\section*{Premises}

\textbf{Student.} I have a reaction cross section for $A+B$ on one potential energy surface. Why is its thermal average not already the rate constant?

\textbf{Lecturer.} Because an open-shell reactant has several electronic states, and your average describes the collisions that start on your surface. The rate constant $k$ is defined with the total number densities $n_A$ and $n_B$, whatever the electronic state: the number of reactive events per unit volume and time is $k\,n_An_B$. We therefore need the fraction of pairs that start on a reactive surface. We shall derive it from five premises.

\begin{enumerate}
\item $A$ and $B$ are different species in a dilute gas without external fields. They react in independent binary collisions, and their free translation is classical.
\item Velocities and internal states have equilibrium distributions at one temperature $T$, independently for $A$ and $B$. These distributions are maintained while the reaction proceeds. We write $\beta=1/k_BT$.
\item The internal energy of each separated reactant is the sum of an electronic and a rovibrational energy, with the same rovibrational levels in each electronic state. The electronic levels are a finite set of fine-structure levels of angular momentum $J$, energy $\varepsilon_J$ and degeneracy $2J+1$. A molecule in a nondegenerate electronic state counts as a single level with $J=0$. The lowest level of each reactant has $\varepsilon_J=0$.
\item Collisions are adiabatic. A surface is an eigenvalue of the electronic Hamiltonian, spin--orbit coupling included, regarded as a function of the nuclear positions. The nuclei stay on the surface on which they start.
\item A number $g_r$ of the surfaces that join the lowest levels of both reactants at large separation are reactive. The reaction cross section vanishes on all other surfaces.
\end{enumerate}

\textbf{Student.} Why must the spin--orbit coupling be inside the Hamiltonian? And what do you count as one surface when two eigenvalues coincide?

\textbf{Lecturer.} With the coupling included, each surface $s$ tends at large separation to a definite sum of fine-structure energies,
\begin{equation}
\varepsilon_s=\varepsilon^A_J+\varepsilon^B_{J'} ,
\label{eq:asymptote}
\end{equation}
and we say that it correlates with that pair of levels. We count eigenvalues with their multiplicity, so a doubly degenerate eigenvalue is two surfaces. The number of surfaces correlating with a pair of levels then equals the number of product states of that pair, $(2J+1)(2J'+1)$. If the total number of electrons is odd, Kramers' theorem makes the surfaces coincide in pairs in the absence of a magnetic field, and each reactive pair contributes 2 to $g_r$.

\section*{The rate constant of one surface}

\textbf{Student.} Then start with my average, so that I can see what it leaves out.

\textbf{Lecturer.} Let $i$ label the rovibrational state of the separated pair, with energy $\eta_i$. By premises 2 and 3 its probability is
\begin{equation}
p_i=\frac{e^{-\beta\eta_i}}{Q},\qquad Q=\sum_i e^{-\beta\eta_i},
\label{eq:rovib}
\end{equation}
whatever the electronic state. Let $\sigma_{si}(E)$ be the reaction cross section on surface $s$, averaged over the directions of approach. Here $E=\mu v^2/2$ is the relative kinetic energy at infinite separation, $v$ the relative speed and $\mu=m_Am_B/(m_A+m_B)$ the reduced mass. In a time $dt$ a particle $A$ sweeps a reactive volume $\sigma_{si}v\,dt$ through the gas of $B$, so the rate constant of such pairs is $v\sigma_{si}$.

To average over velocities, introduce the centre-of-mass velocity $\mathbf V$ and the relative velocity $\mathbf v=\mathbf v_A-\mathbf v_B$. This change of variables has unit Jacobian, and
\begin{equation}
m_A\mathbf v_A^2+m_B\mathbf v_B^2=(m_A+m_B)\mathbf V^2+\mu\mathbf v^2 .
\end{equation}
The product of the two Maxwell distributions therefore factorises. Integrating over $\mathbf V$ and over the direction of $\mathbf v$ leaves the normalised distribution
\begin{equation}
F(v)=4\pi\left(\frac{\beta\mu}{2\pi}\right)^{3/2}v^2e^{-\beta\mu v^2/2}.
\end{equation}
We average $v\sigma_{si}$ with $F$ and $p_i$ and substitute $v^3\,dv=2E\,dE/\mu^2$:
\begin{equation}
k_s(T)=\sqrt{\frac{8}{\pi\mu}}\;\beta^{3/2}\sum_i p_i\int_0^\infty E\,\sigma_{si}(E)\,e^{-\beta E}\,dE .
\label{eq:ks}
\end{equation}
This is your average. It is the rate constant on the condition that the pair starts on surface $s$, and it contains no probability for that condition.

\section*{The weight of a surface}

\textbf{Student.} That probability should be a Boltzmann factor. But the atomic states $|J,m_J\rangle$ are quantised along a laboratory axis, whereas the adiabatic states follow the geometry of the collision. Why should they have the same populations?

\textbf{Lecturer.} Define the electronic partition function of each reactant,
\begin{equation}
q(T)=\sum_J(2J+1)\,e^{-\beta\varepsilon_J}.
\label{eq:q}
\end{equation}
Each state $|J,m_J\rangle$ has probability $e^{-\beta\varepsilon_J}/q$, independent of $m_J$. Since $A$ and $B$ are independent, the probabilities of their states multiply. Within the subspace belonging to one pair of levels all product states thus have the same probability, so the density operator there is that probability times the identity. At large separation an adiabatic state is a normalised vector in this subspace. The expectation value of the identity is 1 in any normalised vector, whichever axis was used to build it. Hence the probability of starting on surface $s$ is
\begin{equation}
w_s=\frac{e^{-\beta\varepsilon_s}}{q_A\,q_B},
\label{eq:weight}
\end{equation}
for each direction of approach. Summing over $s$ supplies $(2J+1)(2J'+1)$ equal terms for each pair of levels. The numerators then add up to $q_Aq_B$, and $\sum_s w_s=1$.

\textbf{Student.} You are about to add probabilities. Could the amplitudes on two surfaces not interfere?

\textbf{Lecturer.} A multiple of the identity has no off-diagonal elements in any orthonormal basis, and a thermal density operator has none between levels of different energy. The initial state is therefore an incoherent mixture of the adiabatic states, and by premise 4 the collision does not transfer the pair from one surface to another. The events on surface $s$ occur at the rate $w_sk_s\,n_An_B$ per unit volume, and these rates add:
\begin{equation}
k=\sum_s w_sk_s=\frac{1}{q_Aq_B}\sum_s e^{-\beta\varepsilon_s}\,k_s .
\label{eq:sum}
\end{equation}
So far we have used premises 1 to 4. Premise 5 removes all terms except $g_r$, and these have $\varepsilon_s=0$. Define their mean rate constant,
\begin{equation}
k_{\mathrm{surface}}=\frac{1}{g_r}\sum_{s\ \mathrm{reactive}}k_s ,
\end{equation}
which is their common rate constant if the reactive surfaces coincide. Then
\begin{equation}
k(T)=f(T)\,k_{\mathrm{surface}}(T),\qquad f(T)=\frac{g_r}{q_A(T)\,q_B(T)} .
\label{eq:result}
\end{equation}
The electronic degeneracy factor $f$ is the fraction of pairs that start on a reactive surface.

\section*{What the factor does}

\textbf{Student.} With $g_r$ in the numerator, it looks as though degeneracy could speed up a reaction.

\textbf{Lecturer.} The same states appear in the denominator. Let $g_0$ be the number of surfaces correlating with the lowest pair of levels and $g_{\mathrm{tot}}$ the number of all surfaces. No term of Eq.~\eqref{eq:q} decreases with temperature, so $q_Aq_B$ runs monotonically from $g_0$ as $T\to0$ to $g_{\mathrm{tot}}$ as $T\to\infty$. Since $g_r\le g_0$,
\begin{equation}
\frac{g_r}{g_{\mathrm{tot}}}\le f(T)\le\frac{g_r}{g_0}\le1 .
\label{eq:bounds}
\end{equation}
If there are no excited levels and all surfaces react, $f=1$, however large the degeneracy.

\textbf{Student.} But an excited reactant brings extra energy. It ought to react more readily, and you give it no rate at all.

\textbf{Lecturer.} Under premise 4 that energy is the asymptotic height of a different surface, and the shape of that surface decides whether the nuclei reach products. Premise 5 says that they do not. If you drop premise 5, Eq.~\eqref{eq:sum} still holds, and a reactive upper surface enters with its own $k_s$ and its factor $e^{-\beta\varepsilon_s}$.

\textbf{Student.} In transition-state theory I already divide by the partition functions of the reactants. Am I now dividing twice?

\textbf{Lecturer.} Suppose that the reactive surfaces coincide and that the nuclei pass a dividing surface classically, without recrossing. Transition-state theory on one surface then gives $k_{\mathrm{surface}}=(k_BT/h)\,Z^\ddagger e^{-\beta E_0}/(Z_AZ_B)$. The $Z$ are partition functions of nuclear motion per unit volume, each measured from its own lowest state, with the reaction coordinate omitted from $Z^\ddagger$. The threshold $E_0$ is the height of the lowest state of the transition state above the lowest state of the reactants. Equation~\eqref{eq:result} becomes
\begin{equation}
k=\frac{k_BT}{h}\,\frac{g_rZ^\ddagger}{(q_AZ_A)(q_BZ_B)}\,e^{-\beta E_0}.
\end{equation}
So $g_r$ is the electronic partition function of the transition state. If your partition functions already contain $g_r$, $q_A$ and $q_B$, they contain $f$, and you must not apply it again.

\section*{The activation energy}

\textbf{Student.} A ratio of state counts belongs to the prefactor. How can it change an activation energy?

\textbf{Lecturer.} Through the temperature dependence of $q$. We define the activation energy, per reacting pair, by the local slope of the Arrhenius plot:
\begin{equation}
E_a=k_BT^2\,\frac{d\ln k}{dT}=-\frac{d\ln k}{d\beta}.
\label{eq:Eadef}
\end{equation}
Differentiating Eq.~\eqref{eq:q} gives the mean electronic energy of a reactant,
\begin{equation}
-\frac{d\ln q}{d\beta}=\frac1q\sum_J(2J+1)\,\varepsilon_J\,e^{-\beta\varepsilon_J}=\langle\varepsilon\rangle .
\label{eq:mean}
\end{equation}
The logarithm of Eq.~\eqref{eq:result} is $\ln k=\ln k_{\mathrm{surface}}+\ln g_r-\ln q_A-\ln q_B$. The constant $\ln g_r$ drops out of the derivative, and each term $-\ln q$ contributes $-\langle\varepsilon\rangle$. Therefore
\begin{equation}
E_a=E_a^{\mathrm{surface}}-\langle\varepsilon_{\mathrm{el}}\rangle,\qquad
\langle\varepsilon_{\mathrm{el}}\rangle=\langle\varepsilon\rangle_A+\langle\varepsilon\rangle_B ,
\label{eq:Ea}
\end{equation}
where $E_a^{\mathrm{surface}}$ is Eq.~\eqref{eq:Eadef} applied to $k_{\mathrm{surface}}$.

\textbf{Student.} I distrust that sign. The factor reduces the rate constant, and yet it lowers the activation energy.

\textbf{Lecturer.} The activation energy measures the slope of $\ln k$, and the bound $f\le1$ concerns its value. Heating moves reactants into levels that do not react, so $k$ rises less steeply than $k_{\mathrm{surface}}$, or falls more steeply. You can check the sign by a second route. Insert Eqs.~\eqref{eq:rovib} and \eqref{eq:ks} into Eq.~\eqref{eq:sum}:
\begin{equation}
k=\sqrt{\frac{8}{\pi\mu}}\,\frac{\beta^{3/2}}{Q\,q_Aq_B}\sum_{s,i}\int_0^\infty E\,\sigma_{si}(E)\,e^{-\beta(E+\eta_i+\varepsilon_s)}\,dE .
\end{equation}
The state-resolved cross sections do not depend on $\beta$. Differentiating under the integral brings down $E+\eta_i+\varepsilon_s$, averaged with the weight with which each kind of collision contributes to the rate. Call that average $\langle\cdots\rangle_{\mathrm{react}}$. Differentiating the prefactor gives the equilibrium means, and together
\begin{equation}
E_a=\langle E+\eta_i+\varepsilon_s\rangle_{\mathrm{react}}
-\left(\tfrac32k_BT+\langle\eta\rangle+\langle\varepsilon_{\mathrm{el}}\rangle\right).
\label{eq:tolman}
\end{equation}
The activation energy is the mean energy of the pairs that react minus the mean energy of all pairs. By premise 5 the reacting pairs have zero electronic energy, while the gas as a whole has $\langle\varepsilon_{\mathrm{el}}\rangle$ per pair. The electronic part of the difference is $-\langle\varepsilon_{\mathrm{el}}\rangle$.

\textbf{Student.} Then I can give it any value by moving the zero of energy.

\textbf{Lecturer.} Add a constant $\delta$ to all levels of $A$. Then $q_A$ acquires a factor $e^{-\beta\delta}$, but the reactive surfaces now have $\varepsilon_s=\delta$, so the numerator in Eq.~\eqref{eq:sum} acquires the same factor and $k$ is unchanged. In Eq.~\eqref{eq:tolman} both mean energies rise by $\delta$, and their difference is unchanged too. Equations~\eqref{eq:result} and \eqref{eq:Ea} take their short form because premise 3 puts the zero at the lowest levels.

With that zero the correction is never positive. Differentiating Eq.~\eqref{eq:mean} once more gives
\begin{equation}
\frac{d\langle\varepsilon\rangle}{dT}=\frac{\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2}{k_BT^2}\ge0 ,
\end{equation}
because the numerator is a variance. The magnitude of the correction thus grows monotonically from zero at $T\to0$ to the degeneracy-weighted mean of the level energies, summed over both reactants, at $T\to\infty$.

\section*{Counting the reactive surfaces}

\textbf{Student.} You have still put in $g_r$ by hand. Can you obtain it from a Hamiltonian?

\textbf{Lecturer.} Take a model in which $A$ has one $p$ electron outside closed shells, giving a $^2P$ term, and $B$ has a closed shell, so that $q_B=1$. Assume that the interaction shifts all three $p$ orbitals by $U_0$ and lowers one of them by a further amount $D\ge0$. Both depend on the nuclear positions and vanish at large separation. Choose the $z$ axis along the lowered orbital, which then has $m_l=0$, and let $P$ project onto it. With orbital and spin angular momenta in units of $\hbar$, and a constant splitting $\Delta>0$, the Hamiltonian on the six states is
\begin{equation}
H=U_0+\tfrac23\Delta\,(\mathbf L\cdot\mathbf S+1)-D\,P .
\label{eq:H}
\end{equation}
Since $\mathbf L\cdot\mathbf S=\tfrac12\left[J(J+1)-2-\tfrac34\right]$ equals $-1$ for $J=\tfrac12$ and $\tfrac12$ for $J=\tfrac32$, the separated atom has two states at energy zero and four at $\Delta$.

The Hamiltonian conserves $m_J$. The states with $m_J=\pm\tfrac32$ contain no $m_l=0$ component, so they give two surfaces $U_{3/2}=U_0+\Delta$. For $m_J=\tfrac12$ the Clebsch--Gordan expansions in states $|m_l,\mathrm{spin}\rangle$ are
\begin{equation}
\begin{aligned}
|\tfrac12,\tfrac12\rangle&=\sqrt{\tfrac23}\,|1,\downarrow\rangle-\sqrt{\tfrac13}\,|0,\uparrow\rangle,\\
|\tfrac32,\tfrac12\rangle&=\sqrt{\tfrac13}\,|1,\downarrow\rangle+\sqrt{\tfrac23}\,|0,\uparrow\rangle .
\end{aligned}
\end{equation}
The projector has diagonal elements $\tfrac13$ and $\tfrac23$ and off-diagonal element $-\sqrt2/3$ in this basis, so
\begin{equation}
H-U_0=\begin{pmatrix}-D/3&\sqrt2\,D/3\\ \sqrt2\,D/3&\Delta-2D/3\end{pmatrix}.
\end{equation}
Its trace is $\Delta-D$ and its determinant is $-\Delta D/3$, which gives
\begin{equation}
U_\pm=U_0+\frac{\Delta-D}{2}\pm\frac12\sqrt{\left(D-\frac{\Delta}{3}\right)^2+\frac89\Delta^2}\; .
\label{eq:surfaces}
\end{equation}
The block with $m_J=-\tfrac12$ supplies the Kramers partners, with the same eigenvalues.

\textbf{Student.} The orbital you lowered has twice as much weight in the upper level as in the lower one. Surely the attractive surface comes from $J=\tfrac32$.

\textbf{Lecturer.} Follow the eigenvalues. At $D=0$ we have $U_-=U_0$ and $U_+=U_0+\Delta$, so $U_-$ correlates with $J=\tfrac12$. The square root is at least $2\sqrt2\,\Delta/3$, so $U_-$ and $U_+$ do not cross. It is also at most $D+\Delta$, so $U_+\le U_{3/2}$, and $U_-$ is the lowest surface throughout. Finally, the square root exceeds $D-\Delta/3$, whence
\begin{equation}
U_-<U_0-D+\tfrac23\Delta,\qquad U_+>U_0+\tfrac13\Delta .
\end{equation}
The lowest pair follows the orbital downwards as $D$ grows, while the other four surfaces stay above $U_0$. Now assume that $U_0$ has a repulsive wall at short range which the nuclei do not pass, and that $D$ grows enough there to remove this wall from $U_-$. Then premise 5 holds with $g_r=2$. With $x=\Delta/k_BT$ and $q_A=2+4e^{-x}$,
\begin{equation}
f=\frac{1}{1+2e^{-x}},\qquad
\langle\varepsilon_{\mathrm{el}}\rangle=\frac{2\Delta\,e^{-x}}{1+2e^{-x}}=\Delta\,(1-f).
\label{eq:doublet}
\end{equation}
The factor falls from 1 to $\tfrac13$ as the temperature rises, in agreement with Eq.~\eqref{eq:bounds}.

\textbf{Student.} Now you contradict yourself. At high temperature $f$ tends to a constant, which has no activation energy, but your correction tends to $-2\Delta/3$.

\textbf{Lecturer.} The Arrhenius plot has $\beta$ as its abscissa, and high temperature is the neighbourhood of $\beta=0$. A function can have a finite value and a nonzero slope there. Expanding Eq.~\eqref{eq:doublet} gives
\begin{equation}
\ln f=-\ln3+\tfrac23x-\tfrac19x^2+O(x^3).
\end{equation}
The constant term gives the limit $\tfrac13$, and the linear term gives $-d\ln f/d\beta=-2\Delta/3$ at $\beta=0$. Replacing $f$ by $\tfrac13$ keeps the first and discards the second.

\section*{Keeping the levels in equilibrium}

\textbf{Student.} Premises 2 and 4 seem to conflict. The reaction removes the lower level, and adiabatic collisions cannot refill it. The upper level should be left behind.

\textbf{Lecturer.} Premise 2 requires another process to refill it. Let an unreactive buffer gas at temperature $T$ transfer $A$ upwards and downwards at rates $\gamma_\uparrow$ and $\gamma_\downarrow$ per particle, and write $\Gamma=\gamma_\uparrow+\gamma_\downarrow$. Detailed balance gives $\gamma_\uparrow/\gamma_\downarrow=2e^{-x}$, so $\gamma_\downarrow/\Gamma=f$. Keep $n_B$ constant and the other degrees of freedom thermal. The lower level then reacts at the rate $r=k_{\mathrm{surface}}n_B$, and the densities $n_1$ and $n_2$ of the lower and upper levels obey
\begin{equation}
\frac{dn_1}{dt}=-(r+\gamma_\uparrow)\,n_1+\gamma_\downarrow n_2,\qquad
\frac{dn_2}{dt}=\gamma_\uparrow n_1-\gamma_\downarrow n_2 .
\end{equation}
Solutions proportional to $e^{-\lambda t}$ require
\begin{equation}
\lambda^2-(r+\Gamma)\,\lambda+rf\Gamma=0 .
\end{equation}
The left side is positive at $\lambda=0$ and equals $-r\gamma_\uparrow$ at $\lambda=r$. The smaller root, which governs the decay at long times, therefore lies between $0$ and $r$. Rearranged, the equation reads $\lambda=rf\Gamma/(\Gamma+r-\lambda)$, and the denominator lies between $\Gamma$ and $\Gamma+r$. Hence
\begin{equation}
\frac{fr}{1+r/\Gamma}<\lambda<fr .
\end{equation}
Equation~\eqref{eq:result} predicts the decay rate $kn_B=fr$. Depletion makes the decay slower, by a fraction less than $r/\Gamma$. For these two levels, premise 2 is thus the limit $\Gamma\gg k_{\mathrm{surface}}n_B$.

\section*{A carbon ion in hydrogen}

\textbf{Student.} Then give me numbers for a case in which the whole activation energy comes from this factor.

\textbf{Lecturer.} Take a model of $\mathrm{C}^+({}^2P)$ ions in hydrogen process gas, with a buffer gas that maintains premise 2. The ion has the Hamiltonian of Eq.~\eqref{eq:H}, with an assumed splitting $\Delta/hc=63\ \mathrm{cm}^{-1}$, so that $\Delta/k_B=90.6$~K. The closed-shell partner is $\mathrm{H}_2$. The masses are $12$~amu and $2$~amu, giving $\mu=1.71$~amu.

We give the molecule an assumed isotropic polarisability volume $\alpha'=0.8$~\AA$^3$. At a separation $R$ the energy of the dipole induced by the ion is
\begin{equation}
U_0=-\frac{C}{R^4},\qquad C=\frac{e_0^2\,\alpha'}{8\pi\epsilon_{\mathrm{vac}}},
\end{equation}
with $e_0$ the elementary charge and $\epsilon_{\mathrm{vac}}$ the vacuum permittivity. We assume that the wall and the lowering $D$ are confined to an inner region that we treat as a point, and that the nuclei move classically. The event counted as reaction is capture into that region on $U_-$, so $k$ is the capture rate constant of this model.

For impact parameter $b$ the radial motion has the effective potential $Eb^2/R^2-C/R^4$. Its derivative vanishes at $R^2=2C/(Eb^2)$, where it has a maximum of height $E^2b^4/(4C)$. Capture requires $E$ to exceed this height, that is $b^2<2\sqrt{C/E}$. The cross section is therefore $\sigma=2\pi\sqrt{C/E}$. With $v=\sqrt{2E/\mu}$, the product $v\sigma$ is independent of the speed and of the rovibrational state, and it equals its own average:
\begin{equation}
k_{\mathrm{surface}}=2\pi\sqrt{\frac{2C}{\mu}}=e_0\sqrt{\frac{\pi\alpha'}{\epsilon_{\mathrm{vac}}\,\mu}}
=1.60 \times 10^{-9}\ \mathrm{cm^3\,s^{-1}} .
\end{equation}
This Langevin rate constant does not depend on temperature, so $E_a^{\mathrm{surface}}=0$. Equations~\eqref{eq:result}, \eqref{eq:Ea} and \eqref{eq:doublet} give
\begin{equation}
k=\frac{k_{\mathrm{surface}}}{1+2e^{-\Delta/k_BT}},\qquad E_a=-\Delta\,(1-f),
\end{equation}
with the following values for the model.

\begin{center}
\begin{tabular}{rccc}
\hline
$T$ (K) & $f$ & $k$ ($\mathrm{cm^3\,s^{-1}}$) & $E_a/hc$ ($\mathrm{cm}^{-1}$)\\
\hline
$20$ & $0.979$ & $1.57 \times 10^{-9}$ & $-1.33$\\
$50$ & $0.754$ & $1.21 \times 10^{-9}$ & $-15.5$\\
$100$ & $0.553$ & $8.85 \times 10^{-10}$ & $-28.2$\\
$300$ & $0.403$ & $6.46 \times 10^{-10}$ & $-37.6$\\
$1000$ & $0.354$ & $5.66 \times 10^{-10}$ & $-40.7$\\
$\to\infty$ & $1/3$ & $5.33 \times 10^{-10}$ & $-42$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} At $300$~K the thermal energy exceeds the splitting. What would I lose by counting two reactive states out of six?

\textbf{Lecturer.} There $x=0.302$, and $k$ is larger than your estimate $k_{\mathrm{surface}}/3$ by the factor $3f=1.21$. At $50$~K that factor is $2.26$. Your estimate would also have zero activation energy. In the model at $300$~K, a fraction $1-f=0.597$ of the ions occupy the unreactive upper level, the capture rate constant is $6.46 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}}$, and the activation energy is $E_a=-\langle\varepsilon_{\mathrm{el}}\rangle=-4.66$~meV.

The capture rate constant $k$ is drawn here as an Arrhenius plot, for $\Delta/k_B=90.6$~K and $k_{\mathrm{surface}}=1.60 \times 10^{-9}\ \mathrm{cm^3\,s^{-1}}$. It meets your estimate $k_{\mathrm{surface}}/3$ only at $1/T=0$, and even there it has a nonzero slope, shown by the tangent with $E_a=-2\Delta/3$. On cooling, the upper level empties and the curve flattens as it rises towards $k_{\mathrm{surface}}$.

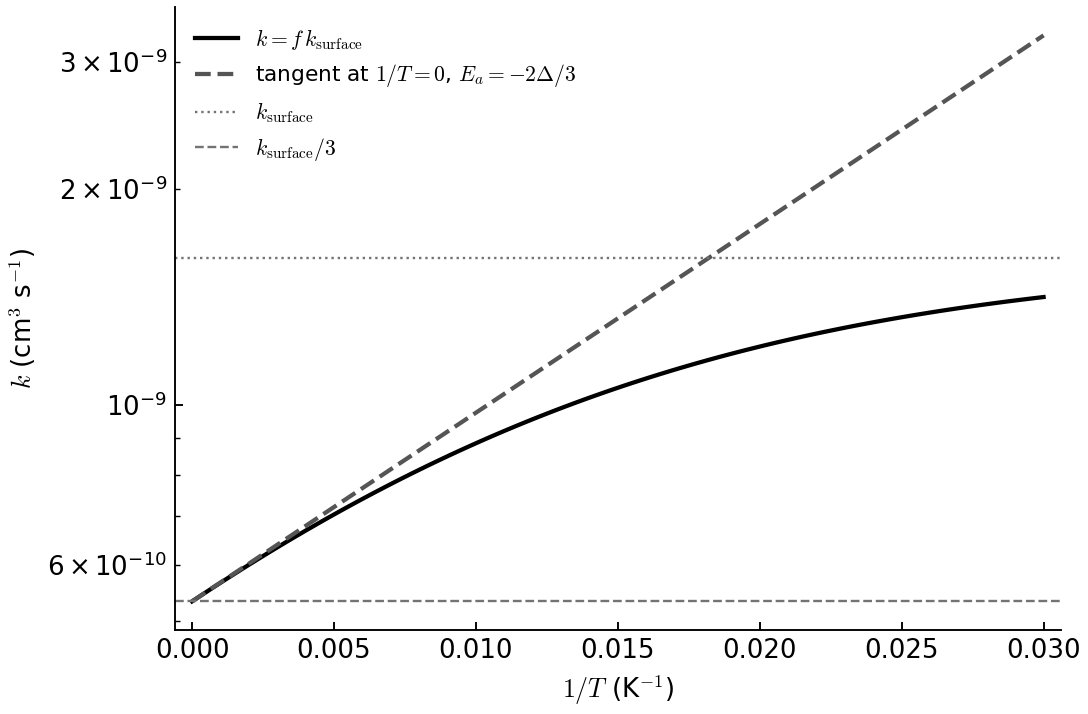

